# How the cleaning time responds when the spray recipe changes

Dear Ines,

Your 300 mm wafer carries 1000 silica particles, and a spray of drops falls on it at random. The cleaning time $t_*$ is the time at which the mean number of particles left has dropped to $m=1$. The question is this:

**If one condition is changed and the rest are held, does the cleaning time rise, fall or stay, and by how much?**

The eight changes are:

1. The wafer starts with 2000 particles.
2. The wafer is 200 mm wide and still carries 1000 particles.
3. The removal radius of a drop shrinks by one tenth.
4. The drops are half as wide, at the same liquid flow.
5. The removal radius varies from drop to drop about the same mean.
6. The spray is denser at the centre than at the edge, with the same mean rate.
7. A drop removes a particle within its reach with probability one half.
8. The target is a mean of 0.01 particles in place of 1.

For each change I first argue for the sign, then calculate the size.

## The law behind the answers

The model has three premises.

- Impact centres form a Poisson process with uniform rate $J$ per area and time. The spray extends past the wafer edge by at least the removal radius.
- A drop removes every particle within distance $b$ of its impact centre and no other particle.
- Particles stay in place until removed, and removed particles do not return.

A particle survives until time $t$ if no impact centre has fallen in the disc of radius $b$ around it. Impacts in this disc arrive at the rate

$$k=\pi b^2 J .$$

Divide $t$ into $n$ equal slices. For large $n$, a slice is free of impacts with probability $1-kt/n$, up to terms that vanish faster than $1/n$. The slices are independent, so the survival probability is

$$P(t)=\lim_{n\to\infty}\left(1-\frac{kt}{n}\right)^n=e^{-kt}.$$

The mean number left is the sum of the survival probabilities of the $N_0$ particles:

$$\langle N(t)\rangle=N_0\,e^{-\pi b^2Jt}.$$

Two particles closer together than $2b$ can be removed by the same drop, so their fates are correlated. The mean of a sum is the sum of the means even then, and the formula holds for any arrangement of the particles.

Setting the mean equal to $m$, with $0<m\le N_0$, gives

$$t_*=\frac{\ln(N_0/m)}{\pi b^2J}=\frac{\Lambda}{k},\qquad \Lambda=\ln\frac{N_0}{m}.$$

For the reference recipe I take an assumed removal radius $b=$ 20 µm and an assumed impact rate $J=$ 20000 cm$^{-2}$ s$^{-1}$. They give $k=$ 0.251 s$^{-1}$ and $t_*=$ 27.5 s. All times below belong to this model spray. At $t_*$ the disc around a given initial particle position has received a mean of $kt_*=\Lambda=$ 6.91 impacts.

There is a second way to read each response: keep the clock at the reference $t_*$ and ask how many particles remain. If a change turns $k$ into $k'$ and leaves $N_0$ alone, the mean residue at that moment is

$$N_0e^{-k't_*}=N_0\left(\frac{m}{N_0}\right)^{k'/k}.$$

The cleaning time is inversely proportional to the rate, whereas the residue has the rate in its exponent.

## 1. Twice as many particles

**Reasoning.** The time must rise, since more particles have to go. In each interval $\ln 2/k$ the mean number halves. The reference recipe needs slightly fewer than ten halvings, because $N_0/m$ is slightly below $2^{10}$. Doubling the initial number adds one halving, so the time should grow by about a tenth.

**Calculation.** The added time is

$$\Delta t=\frac{\ln(2N_0/m)-\ln(N_0/m)}{k}=\frac{\ln 2}{k},$$

which is 2.76 s. The new time is 30.2 s, or 1.10 times the reference. If you stop at the reference time instead, the mean residue doubles to 2.

## 2. A smaller wafer with the same number of particles

**Reasoning.** The answer depends on what the spray holds fixed. If $J$ is fixed, a particle receives impacts in its own disc at the same rate as before. The wafer diameter does not enter, and the time stays. If instead the number of drops landing on the wafer per second is fixed, the same drops fall on a smaller area. The rate $J$ rises and the time falls in proportion to the area, which is a factor $(2/3)^2=4/9$.

**Calculation.** Let $\Gamma$ be the number of drops per second on the wafer face of diameter $D$. Then $J=4\Gamma/(\pi D^2)$, and

$$t_*=\frac{D^2}{4b^2\Gamma}\,\ln\frac{N_0}{m}.$$

The reference recipe has $\Gamma=$ 1.41 × 10⁷ s$^{-1}$. With this $\Gamma$ on the 200 mm wafer, the time is 12.2 s, or 0.444 times the reference. With fixed $J$ it remains 27.5 s.

## 3. A removal radius one tenth smaller

**Reasoning.** Each drop clears less area, so the time rises. The area goes as $b^2$, so a loss of one tenth in radius costs nearly two tenths in area. Since the time is the reciprocal of the rate, it should grow by more than a fifth. With the clock kept at the reference $t_*$ the effect is larger, because

$$\frac{\partial\ln\langle N\rangle}{\partial\ln b}=-2\pi b^2Jt,$$

and at $t_*$ this equals $-2\Lambda=$ −13.8.

**Calculation.** With $b'=$ 18 µm the rate ratio is $k'/k=(b'/b)^2=$ 0.810. The time becomes 33.9 s, or 1.23 times the reference. At the reference time the mean residue is 3.72 particles in place of 1. The mean residue at that time therefore changes by a larger factor than the cleaning time does.

## 4. Drops half as wide at the same flow

**Reasoning.** It is tempting to say that smaller drops clear smaller discs and so clean more slowly. The flow is fixed, however, so their number rises. Suppose that the removal radius is proportional to the drop diameter $d$, $b=\beta d$, with $\beta$ unchanged. Halving $d$ reduces the cleared area per drop by a factor 4 and raises the number of drops by a factor 8. The rate $k$ doubles, and the time halves.

**Calculation.** Let $q$ be the liquid volume arriving per area and time. A spherical drop has volume $\pi d^3/6$, so $J=6q/(\pi d^3)$ and

$$k=\pi\beta^2d^2\,\frac{6q}{\pi d^3}=\frac{6\beta^2q}{d},\qquad t_*=\frac{d}{6\beta^2q}\ln\frac{N_0}{m}.$$

I take an assumed reference diameter of 20 µm, which fixes $q=$ 0.838 µm s$^{-1}$. With drops of 10 µm, the removal radius is 10 µm and the impact rate is 1.60 × 10⁵ cm$^{-2}$ s$^{-1}$. The time is 13.7 s, or 0.500 times the reference.

The sign rests on the premise for $b$. If $b\propto d^{\,p}$, then $k\propto d^{\,2p-3}$ at fixed flow. Finer drops shorten the time for $p<3/2$ and lengthen it for $p>3/2$.

## 5. Removal radii that vary from drop to drop

**Reasoning.** Let the mean radius stay at $b$, while each drop draws its own radius independently. The cleared area goes as the square of the radius, so the wide drops gain more area than the narrow ones lose. The mean area rises, and the time falls.

**Calculation.** Take a region of area $S$ that contains every impact able to reach the particle. The number of impacts in it is Poisson distributed with mean $\lambda=JSt$. One impact misses the particle with probability $1-a$, where $a=\pi\langle b^2\rangle/S$. Summing over the number of impacts gives

$$P(t)=\sum_{j=0}^{\infty}e^{-\lambda}\frac{\lambda^j}{j!}(1-a)^j=e^{-\lambda a}=e^{-\pi\langle b^2\rangle Jt}.$$

The mean square radius thus replaces $b^2$. For radii spread evenly between $b(1-w)$ and $b(1+w)$, with $0<w\le1$,

$$\langle b^2\rangle=\frac{1}{2wb}\int_{b(1-w)}^{b(1+w)}r^2\,dr=b^2\left(1+\frac{w^2}{3}\right).$$

For an assumed $w=$ 0.5 the time is 25.4 s, or 0.923 times the reference.

## 6. A spray denser at the centre

**Reasoning.** Again a quantity varies about an unchanged mean, but the sign is now the opposite. A particle near the edge sees the weak part of the spray during the whole process. The gain at the centre cannot make up for this, because the exponential is convex: the mean of $e^{-kt}$ over places exceeds $e^{-\langle k\rangle t}$. The time rises.

**Calculation.** Scatter the initial particles uniformly over the wafer of radius $R$. Let $u=\rho^2/R^2$ be the fraction of the wafer area inside radius $\rho$, and take the profile

$$J(u)=J\,[1+\delta(1-2u)],\qquad 0<\delta<1,$$

whose mean over the wafer is $J$. Across one removal disc I treat the rate as constant and equal to its value at the particle. With $x=kt$, the mean residual fraction is

$$\int_0^1e^{-x[1+\delta(1-2u)]}\,du=e^{-x}\,\frac{\sinh(\delta x)}{\delta x}.$$

The last factor exceeds 1 and gives the delay. Its expansion begins $1+(\delta x)^2/6$, so to leading order in $\delta$ the cleaning time grows by the fraction $\delta^2\Lambda/6$. For an assumed $\delta=$ 0.3 this estimate gives a factor 1.10.

The full condition $N_0e^{-x}\sinh(\delta x)/(\delta x)=m$ has the root $x=$ 7.67. The time is 30.5 s, or 1.11 times the reference.

The residue also carries a signature of this change. The outer half of the wafer area, $u>1/2$, holds the following share of the mean residue:

$$\frac{\int_{1/2}^1e^{2\delta xu}\,du}{\int_0^1e^{2\delta xu}\,du}=\frac{1}{1+e^{-\delta x}}.$$

At the new cleaning time this share is 0.909. With a uniform spray and the same initial scatter it is one half. A map of the residue, averaged over repeated runs, therefore separates an uneven spray from a uniformly reduced removal radius.

## 7. Removal with probability one half

**Reasoning.** The time rises, but the size depends on where the chance lies. If every impact within reach is a fresh draw, half of these impacts are effective and the time doubles. If instead half of the particles leave at the first such impact and the other half never leave, the target cannot be reached.

**Calculation.** For fresh draws with assumed removal probability $\eta=1/2$, one impact in the region $S$ fails to remove the particle with probability $1-\eta\pi b^2/S$. The Poisson sum of section 5 then gives

$$\langle N(t)\rangle=N_0e^{-\eta kt},\qquad t_*'=\frac{t_*}{\eta}.$$

The time is 55.0 s, and stopping at the reference time leaves a mean of 31.6 particles.

For the fixed division between particles,

$$\langle N(t)\rangle=N_0\left[(1-\eta)+\eta e^{-kt}\right].$$

At the reference time this is 500, and it tends to 500 at long times. Both cases have the same mean removal probability at the first impact. The later impacts tell them apart.

## 8. A stricter target

**Reasoning.** The time rises, since more decay is required. The reference target asks for three factors of ten, and the new one asks for five. Each factor of ten costs the same time, so the time grows by a factor $5/3$.

**Calculation.** With the new target $m'=$ 0.01,

$$\frac{t_*'}{t_*}=\frac{\ln(N_0/m')}{\ln(N_0/m)}=\frac53,$$

and the time is 45.8 s. The extra time buys a statement about single wafers. The number left is a non-negative integer, so Markov's inequality gives

$$\Pr(N\ge1)\le\langle N\rangle=m'.$$

The probability that any particle remains is at most 0.01. This bound needs no independence between the particles.

## The responses side by side

The last column gives the mean number left if the spray is stopped at the reference time of 27.5 s.

| Change | Cleaning time (s) | Ratio to reference | Mean left at reference time |
|---|---:|---:|---:|
| 1. Twice the particles | 30.2 | 1.10 | 2 |
| 2. Smaller wafer, same $J$ | 27.5 | 1 | 1 |
| 2. Smaller wafer, same $\Gamma$ | 12.2 | 0.444 | 1.78 × 10⁻⁴ |
| 3. Smaller removal radius | 33.9 | 1.23 | 3.72 |
| 4. Finer drops, same flow | 13.7 | 0.500 | 0.00100 |
| 5. Radii vary between drops | 25.4 | 0.923 | 0.562 |
| 6. Spray denser at centre | 30.5 | 1.11 | 1.89 |
| 7. Fresh draw at each impact | 55.0 | 2 | 31.6 |
| 7. Half the particles fixed | not reached | – | 500 |
| 8. Stricter target | 45.8 | 1.67 | 1 |

Three questions settle the sign in these cases. Does the change alter $N_0/m$? Then it acts through a logarithm. Does it alter the rate at which one particle is removed? Then the time changes by the inverse factor. Does it introduce a variation? If the variation is drawn afresh at each impact, average the removal rate first and then take the exponential. If it stays with a particle or a place, take the exponential first and then average.

The three questions can be read from the decay of the mean number left, plotted here against time for the reference recipe and changes 1, 6 and 7, with $b=$ 20 µm, a mean impact rate $J=$ 20000 cm$^{-2}$ s$^{-1}$, $\delta=$ 0.3 and $\eta=$ 0.5. On the logarithmic axis, doubling the particles shifts the reference line upwards, while a fresh draw at each impact halves its slope. Variation that stays with a place or a particle bends the line instead: the uneven spray falls ever further behind the reference, and the fixed division levels off at 500 particles, far above the target.

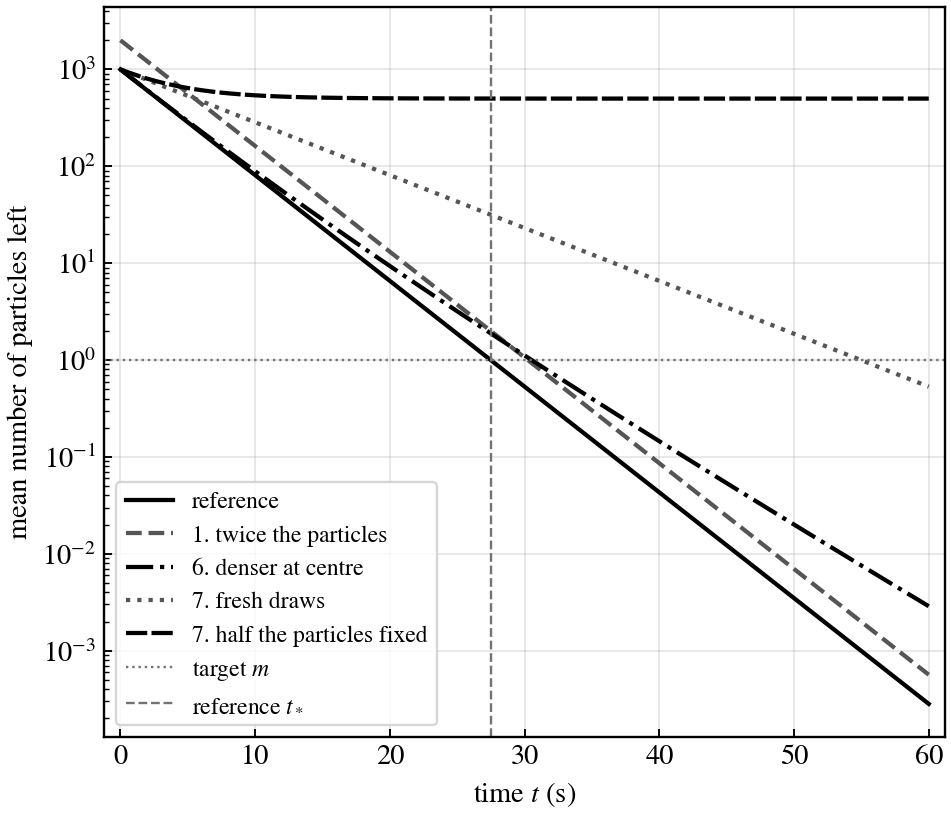

Yours,
Henrik